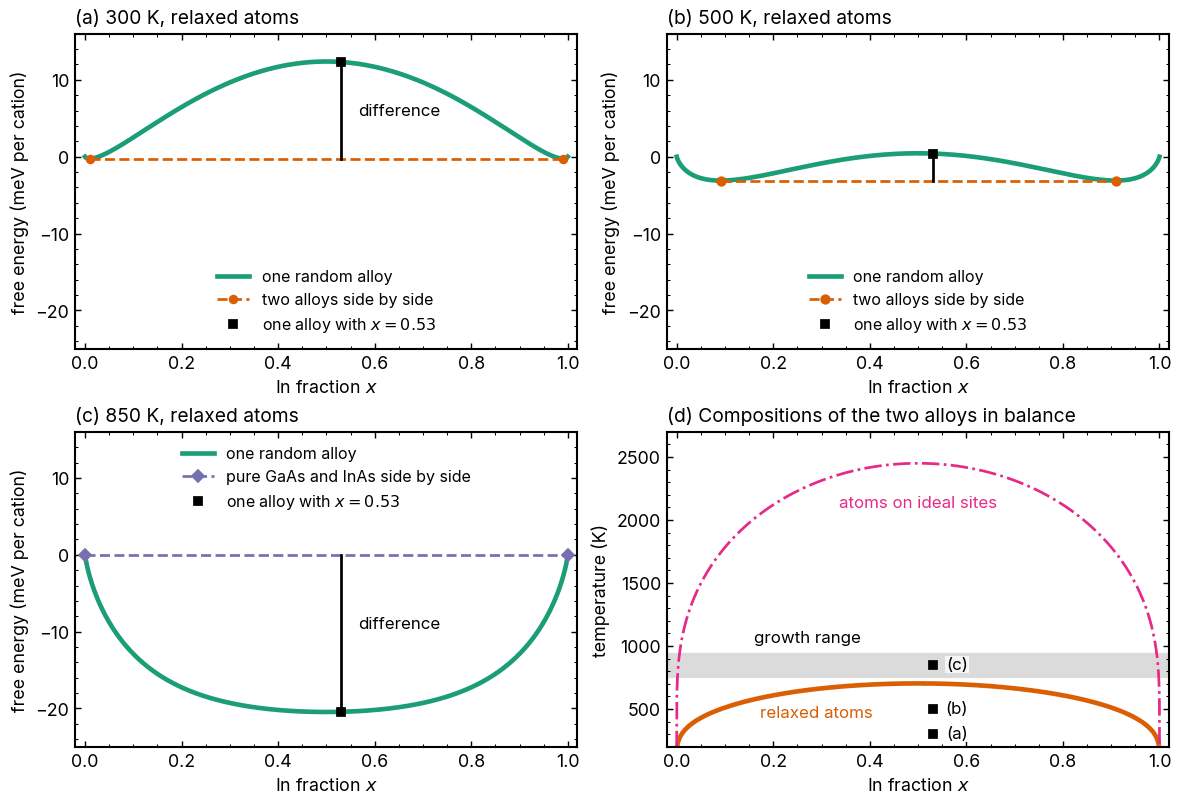

Mix GaAs and InAs, and the atoms have three options: stay as two pure compounds, form one random alloy, or split into two alloys, one rich in Ga and one rich in In. Free-energy curves tell you which is best, because the lowest value wins. Here they combine a model elastic energy, caused by the unequal Ga–As and In–As bond lengths, with the entropy of random mixing.

**1. Find the zero.** The pure compounds define it. Any mixture of the two, kept side by side, lies on the straight line joining the ends of the teal curve, at zero free energy.

**2. Compare one alloy with the pure pair.** Follow the black square, which marks $x=0.53$. From (a) to (c) it falls from about +12 to −20 meV, or 32 meV in 550 K. The elastic energy is fixed in this model and the entropy term is proportional to temperature, so the fall is steady: about 0.06 meV per kelvin. The square should therefore reach zero some 200 K above panel (a), near 500 K. Panel (b) is drawn at that temperature, and you can check the prediction there.

**3. Compare one alloy with two alloys.** In (b), look below the square. The dashed orange line is lower still, so splitting wins even though the single alloy and the pure pair are nearly tied. The line touches the teal curve at the two compositions that coexist. They sit at the minima only because this curve is symmetric; on a lopsided curve, look for the straight line tangent to it at two points.

Now move left of the left orange dot. No split can get below the curve there, so a single dilute alloy is best. In (c) the curve bends upward everywhere, and one alloy wins at every intermediate composition. The dashed line in that panel is the pure pair again, so its "difference" answers a different question from the one in (a).

**4. Put the winners on a map.** Panel (d) collects the touching points at all temperatures. Under the solid orange curve two alloys win; outside it, one does. Go straight up from square (b) until you cross that curve. The crossing lies about 200 K above the tie with the pure pair. Over that interval, mixing beats the pure compounds, yet a uniform alloy still gains by splitting.

**5. Ask which energy went in.** Square (c) is outside the orange curve but inside the magenta one, which holds the atoms on ideal lattice sites. The peak temperature is proportional to the elastic energy, so the ratio of the peaks, about 3.5, means that relaxation removes roughly 70% of that energy. This is enough to reverse the verdict in the growth range.

The map is a mean-field estimate from elastic energy alone, for phases free to take their own lattice constants. Don't apply it to a film held to the lattice of its substrate.